Appendix: Leakage through the pores of a two-dimensional barrier

Model and conventions

A model stack represents Ag diffusing through a porous TaS₂ sheet into SiO₂. The sheet has zero thickness and is impermeable except at circular pores of radius a. The pores form a square lattice with n pores per area and spacing b = n^(−1/2), where a ≪ b ≪ h. The dielectric fills 0 < z < h. Neutral atoms diffuse in it with constant diffusivity D, without drift or trapping. The concentration is c₀ at each pore mouth and zero at z = h. J is the steady flux per area of sheet, positive towards the sink.

The pore diameter is 2a = 3 nm and h = 100 nm. Assumed values are n = 2 × 10¹¹ cm⁻², D = 10⁻¹⁵ cm²/s and c₀ = 10¹⁸ cm⁻³.

Wrong attempt (the result is false)

(1) A single pore feeding an empty half-space passes Q = 4Dac₀.
(2) Since a ≪ b, the pores act independently, so J = nQ.
(3) Hence J = 4Danc₀ = 1.20 × 10⁸ cm⁻² s⁻¹.

Symptom

In the steady state the laterally averaged flux is J at every height. The laterally averaged concentration therefore falls linearly from Jh/D at the sheet to zero at the sink. By the maximum principle no concentration exceeds c₀, so J ≤ Dc₀/h. This ceiling is 1.00 × 10⁸ cm⁻² s⁻¹, and line (3) exceeds it. The attempt lets a perforated sheet leak more than no sheet at all.

Faulty line

Line (2) is at fault. The condition a ≪ b separates the pore mouths, but the pores still share the diffusion field above them. Together they raise the mean concentration at the sheet to c₁ = Jh/D, whereas line (2) keeps it at zero.

Mended derivation

Subtract the linear mean profile from the concentration. The remainder is driven in each lattice cell by the pore's supply Q and an equal, uniformly spread withdrawal. At distances of order b from a pore it is of order Q/(Db), which is smaller than c₀ − c₁ by a factor of order a/b. To leading order each pore therefore faces a background c₁.

With r the distance from the pore axis, the field near one pore is

c = c₁ + (c₀ − c₁)(2/π) arcsin{2a/[√((r − a)² + z²) + √((r + a)² + z²)]}.

It satisfies Laplace's equation, equals c₀ on the mouth and has zero normal slope on the sheet. At distance ρ ≫ a it tends to c₁ + 2a(c₀ − c₁)/(πρ). Multiplying the radial flux density 2Da(c₀ − c₁)/(πρ²) by the hemisphere's area 2πρ² gives

Q = 4Da(c₀ − c₁).

The pores supply what the dielectric carries away:

J = 4Dan(c₀ − c₁) = Dc₁/h.

Eliminating c₁ gives

J = c₀/[1/(4Dan) + h/D].

The pore constriction and the dielectric act as resistances in series.

Size of the error

The mended flux is 5.45 × 10⁷ cm⁻² s⁻¹, below the ceiling. The ratio of the wrong flux to the mended one is

J(wrong)/J = 1 + 4anh = 2.2.

The slip thus overstates the leakage by 120 percent in this leading-order model. The ratio does not depend on D or c₀, but it does depend on the assumed pore density. Multiplying the single-pore rate by n requires 4anh ≪ 1 in addition to a ≪ b.

The plot below shows the wrong and the mended flux against the pore density n, with 2a = 3 nm, h = 100 nm, D = 10⁻¹⁵ cm²/s and c₀ = 10¹⁸ cm⁻³ held fixed. The wrong flux grows in proportion to n and crosses the ceiling Dc₀/h, while the mended flux levels off beneath it. Towards low pore density the gap between the two narrows.

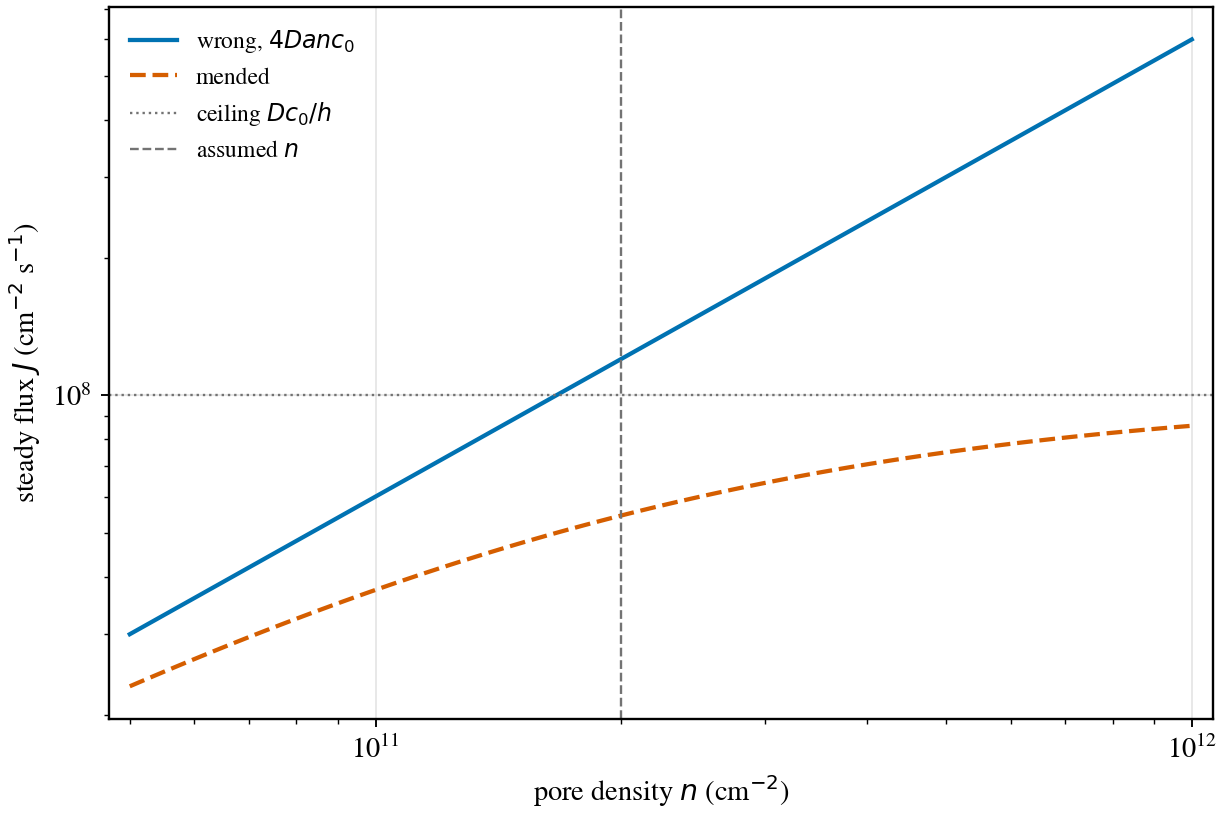

